Calibrating a few-photon resonator with coherent states

1. The problem

An aluminium coplanar resonator is modelled as one harmonic mode of frequency ω/2π = 5 GHz. Its Hamiltonian is H = ħωN, with N = a†a and [a, a†] = 1. Energies are counted from the ground state, and amplitudes refer to the frame rotating at ω.

The mode starts in thermal equilibrium at an unknown temperature T. A preparation pulse displaces its amplitude by an unknown α, and the phase reference is chosen to make α real and positive. A probe pulse then displaces it by −z. Here z = gV, where V is the voltage amplitude set at the generator and g is an unknown real gain. Finally, a readout tests whether the mode holds a chosen number n of photons.

We assume that the mode exchanges no energy with its surroundings during this sequence. The readout answers "yes" with probability η if the chosen number is present, and "no" if it is absent. The efficiency η is taken to be the same for n = 0 and n = 1.

The following data are made for this exercise. Each entry is the fraction of "yes" answers in a separate run of M = 10000 independent repetitions, rounded to a step Δ = 0.001.

Run 1: V₁ = 10 mV, test for n = 0, p₁ = 0.275
Run 2: V₂ = 30 mV, test for n = 0, p₂ = 0.905
Run 3: V₃ = 50 mV, test for n = 0, p₃ = 0.471
Run 4: V₂ = 30 mV, test for n = 1, p₄ = 0.084

Find the gain g, the coherent photon number α² and the temperature T, with their errors, from runs 1 to 3 under the premise η = 1. Then use run 4 to drop that premise and to decide whether a mode at zero temperature with an imperfect readout could have given the data.

2. Coherent states and their overlap

Let |n⟩ be the orthonormal number states, with a|n⟩ = √n |n−1⟩. For a complex number z, with conjugate z*, define

|z⟩ = exp(−|z|²/2) Σₙ (zⁿ/√(n!)) |n⟩,   (1)

where n runs from 0 to ∞. Applying a and shifting the summation index by one gives a|z⟩ = z|z⟩.

In the scalar product of two such states, orthonormality leaves the single sum Σₙ (z*w)ⁿ/n!, which is an exponential. The overlap is therefore

⟨z|w⟩ = exp(z*w − |z|²/2 − |w|²/2).   (2)

Setting w = z shows that the states are normalised. Multiplying (2) by its conjugate gives

|⟨z|w⟩|² = exp(−|z − w|²).   (3)

Different coherent states are thus not orthogonal. Their squared overlap is a Gaussian that falls to 1/e at unit distance in the complex plane.

3. Resolution of the identity and the trace

Our measure is d²z = d(Re z) d(Im z), taken over the whole plane. With z = r exp(iθ) it is r dr dθ, and (1) gives

∫ (d²z/π) ⟨m|z⟩⟨z|n⟩ = [1/(π√(m! n!))] ∫ r^(m+n+1) exp(−r²) dr ∫ exp(i(m−n)θ) dθ.

The angular integral is 2π for m = n and zero otherwise. For m = n the radial integral is n!/2. The matrix elements are those of the unit operator, so

∫ (d²z/π) |z⟩⟨z| = 1.   (4)

Now let A be a trace-class operator. This means that it can be written A = Σₖ sₖ |φₖ⟩⟨ψₖ|, with unit vectors φₖ and ψₖ and non-negative numbers sₖ whose sum is finite. Density matrices belong to this class. By (4), the integral of ⟨ψₖ|z⟩⟨z|φₖ⟩ with measure d²z/π is ⟨ψₖ|φₖ⟩. The Cauchy–Schwarz inequality bounds the integral of its modulus by 1, so sum and integral may be exchanged. Since Σₖ sₖ⟨ψₖ|φₖ⟩ is the trace,

Tr A = ∫ (d²z/π) ⟨z|A|z⟩.   (5)

For A = exp(−H/k_BT), splitting A into equal factors and inserting (4) between them turns (5) into an integral over closed chains of amplitudes. This is the time-sliced coherent-state path integral for the partition function.

4. Photon statistics

From (1), the probability of finding n photons in |z⟩ is the Poisson distribution

Pₙ = |⟨n|z⟩|² = exp(−|z|²) |z|²ⁿ/n!.   (6)

Its generating function is

G(u) = Σₙ Pₙ uⁿ = ⟨z|u^N|z⟩ = exp[−(1 − u)|z|²].   (7)

The first two derivatives at u = 1 give ⟨N⟩ = |z|² and ⟨N(N − 1)⟩ = |z|⁴. The variance is |z|⁴ + |z|² − |z|⁴ = |z|², equal to the mean.

5. From the parameters to the data

Define x = ħω/k_BT, q = exp(−x) and b = 1 − q. The thermal density matrix is ρ_T = q^N/Z. By (7) the diagonal element of q^N is exp(−b|z|²), and the trace formula gives

Z = ∫ (d²z/π) exp(−b|z|²) = 1/b,

in agreement with the geometric series Σₙ qⁿ. Hence ⟨z|ρ_T|z⟩ = b exp(−b|z|²). The mean thermal photon number is ν = b Σₙ n qⁿ = q/b, so that 1/b = 1 + ν.

A pulse that displaces the amplitude by z is represented by D(z) = exp(za† − z*a). Because [a, a†] is a number, the Baker–Campbell–Hausdorff formula gives D(z)|0⟩ = |z⟩. It also shows that D(z)D(w) equals D(z + w) times a phase factor.

The prepared state is ρ = D(α)ρ_T D†(α). After the probe D(−z), the probability of zero photons is

p(z) = ⟨0|D(−z)ρD(z)|0⟩ = ⟨z|ρ|z⟩ = b exp(−b|z − α|²).   (8)

At zero temperature b = 1, and (8) reduces to the squared overlap (3). At finite temperature the peak is lower and wider. Its height b and its squared width 1/b have the product 1, as (5) requires for Tr ρ = 1. The height therefore fixes the width in units of z, and comparison with the width in volts yields the gain.

For run 4 we need the one-photon probability. After the probe the state ρ′ is a thermal state displaced by β = α − z, so ⟨w|ρ′|w⟩ = b exp(−b|w − β|²). Multiply this by exp(|w|²) and expand the left side with (1):

Σₘₙ ⟨m|ρ′|n⟩ (w*)ᵐwⁿ/√(m! n!) = p(z) exp(q w*w + bβw* + bβ*w).

The coefficient of w*w is

⟨1|ρ′|1⟩ = p(z) (q + b²|β|²).   (9)

The photon statistics of the prepared state follow from (4). Inserting it between aᵏ and (a†)ᵏ gives

Tr[ρ aᵏ(a†)ᵏ] = ∫ (d²z/π) |z|²ᵏ p(z).

For k = 1 the operator is N + 1 and the Gaussian integral is α² + 1/b. For k = 2 the operator is (N + 1)(N + 2) and the integral is α⁴ + 4α²/b + 2/b². Solving for the mean and the variance gives

⟨N⟩ = α² + ν,   Var N = α²(1 + 2ν) + ν(1 + ν).   (10)

At ν = 0 both take the Poisson value α².

6. Inverting runs 1 to 3

Take η = 1 and put V₀ = α/g. The logarithm of (8) is a parabola in the voltage:

ln p = ln b − b g²(V − V₀)².

The three voltages are equally spaced by d = 20 mV. Write Lᵢ = ln pᵢ, and let t = (V₀ − V₂)/d locate the peak relative to the middle setting. The second and first differences of the parabola are

C = 2L₂ − L₁ − L₃ = 2b g²d²,   L₃ − L₁ = 2Ct.

The middle point itself obeys L₂ = ln b − Ct²/2. These relations can be solved in sequence:

t = (L₃ − L₁)/(2C),
ln b = L₂ + Ct²/2,
g = √(C/(2b))/d,
α = g(V₂ + td),
T = ħω/(k_B x), with x = −ln(1 − b).   (11)

A solution with positive gain and temperature requires C > 0 and b < 1. The data give C = 1.844, t = 0.1459 and b = 0.9229, so both conditions hold. The peak lies at V₀ = 32.9 mV, and x = 2.56.

7. How the errors carry through

The number of "yes" answers in a run is binomial, so the fraction has variance p(1 − p)/M. We treat rounding as an independent error spread uniformly over one step, which adds Δ²/12. All errors below are standard deviations, propagated to first order and evaluated at the observed fractions. Since δLᵢ = δpᵢ/pᵢ, the error σᵢ of Lᵢ obeys

σᵢ² = [pᵢ(1 − pᵢ)/M + Δ²/12]/pᵢ².   (12)

This gives σ₁ = 0.016, σ₂ = 0.0033, σ₃ = 0.011 and σ₄ = 0.033.

Differentiating the expressions for C, t and ln b gives

δC = −δL₁ + 2δL₂ − δL₃,
δt = [(t − 1/2)δL₁ − 2t δL₂ + (t + 1/2)δL₃]/C,
δ ln b = t(t − 1)δL₁/2 + (1 − t²)δL₂ + t(t + 1)δL₃/2.   (13)

The last line follows from δ ln b = δL₂ + t²δC/2 + Ct δt on inserting the first two. For the physical parameters, (11) and ν = 1/b − 1 then give

δ ln g = (δC/C − δ ln b)/2,
δ ln α² = δC/C − δ ln b + 2d δt/V₀,
δν = −(δ ln b)/b,
δ ln T = −(δ ln b)/(νx).   (14)

The temperature line uses δx = δb/q = (δ ln b)/ν and δ ln T = −δx/x.

The quantities C, t and b share the same data and are correlated, whereas the runs are independent. We therefore first write each variation as Σᵢ cᵢ δLᵢ and then form its variance Σᵢ cᵢ²σᵢ². The coefficients c₁, c₂, c₃ are:

For ln b: -0.062, 0.979, 0.084
For ln g: -0.240, 0.053, -0.313
For ln α²: -0.713, -0.087, -0.200
For ln T: 0.291, -4.573, -0.391

The inferred parameters of the model, for η = 1, are

g = (49.98 ± 0.26) V⁻¹,
α² = 2.707 ± 0.032,
ν = 0.0835 ± 0.0037,
T = (93.6 ± 1.5) mK.

By (10), the prepared state has a mean of 2.79 photons and a variance of 3.25. The ratio of variance to mean is 1.16, against 1 for a coherent state.

The error budget shows where further repetitions help. Run 2, near the peak, supplies 85 % of the variance of T. Run 1, on the low-voltage flank, supplies 97 % of the variance of α². A relative error in the peak height is magnified in T by the factor 1/(νx) = 4.7. This factor grows without bound as T → 0, because νx = x/(exp(x) − 1) tends to zero.

8. Separating temperature from readout efficiency

If η < 1, every Lᵢ is shifted by ln η. The differences C and t stay the same, but (11) returns ηb in place of b, g/√η in place of g and α²/η in place of α². Runs 1 to 3 therefore cannot distinguish a warm mode from a readout that misses events. By (14), a loss 1 − η of 0.35 % shifts T by its whole statistical error, and this shift does not fall as M grows.

The ratio R = p₄/p₂ does not contain η. Neither does y = Ct²/2, which is the exponent b|β|² of (8) at the middle setting. From here on, b denotes the peak height returned by (11), and b_R denotes the value of 1 − q inferred from the ratio. Equation (9) becomes R = 1 − b_R + b_R y, so

b_R = (1 − R)/(1 − y),   η = b/b_R.   (15)

To propagate the errors, use y = ln b − L₂ and δR = R(δL₄ − δL₂):

δ ln b_R = (δ ln b − δL₂)/(1 − y) − R(δL₄ − δL₂)/(1 − R),
δ ln η = δ ln b − δ ln b_R.   (16)

We substitute (13), collect the coefficients of the four δLᵢ and add the variances as before. The temperature and its error follow from the last lines of (11) and (14), with b_R in place of b and with ν and x recomputed from it. The data give R = 0.0928 and y = 0.0196, and hence

b_R = 0.9253 ± 0.0034,
η = 0.9974 ± 0.0045,
T = (92.5 ± 1.6) mK.

The efficiency agrees with 1 within one standard deviation. Correcting g by the factor √η and α² by the factor η moves each by less than its error in section 7.

A warm mode (T = 92.5 mK, η = 0.9974) and a mode at T = 0 with η = b = 0.9229 are compared in the figure, which plots η times (8) and (9) against the probe voltage, with g and α matched to runs 1 to 3 in each case. The two share one curve for n = 0, but their curves for n = 1 differ most at V₀ = 32.9 mV, where only that of the cold mode falls to zero. At the voltage of run 4 the cold mode would give 0.018, well below the observed 0.084.

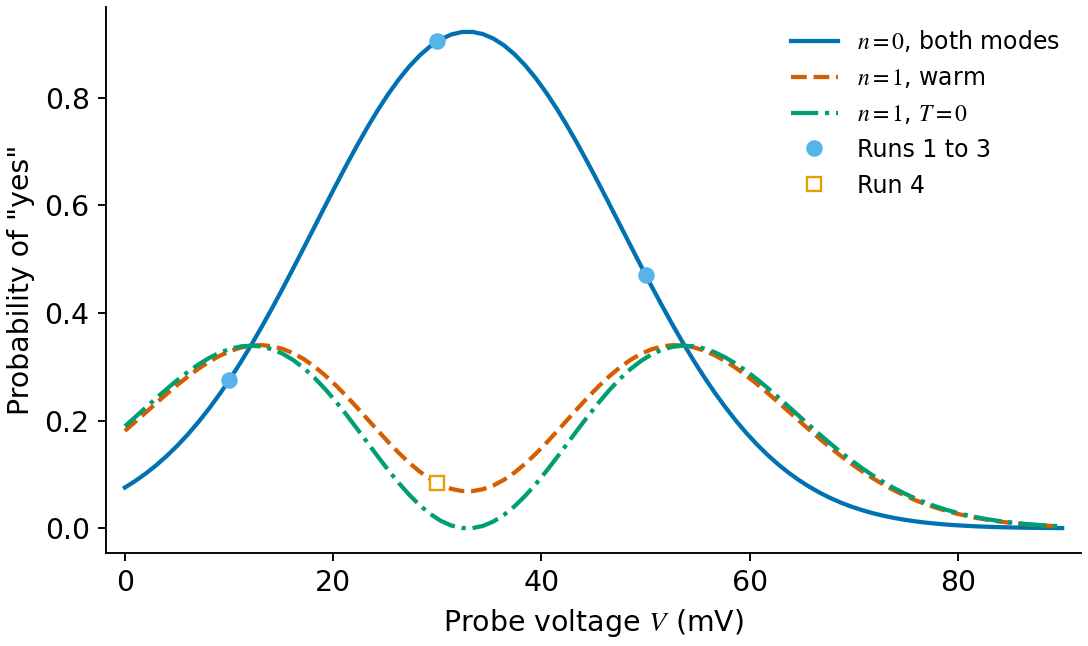

A mode at zero temperature would require b_R = 1, or equivalently R = y, whatever the efficiency. The inferred ln b_R lies 21 standard deviations below zero, so the data reject that explanation. Within the model, the resonator holds a thermal state at 92 mK, displaced by a coherent amplitude that adds 2.7 photons.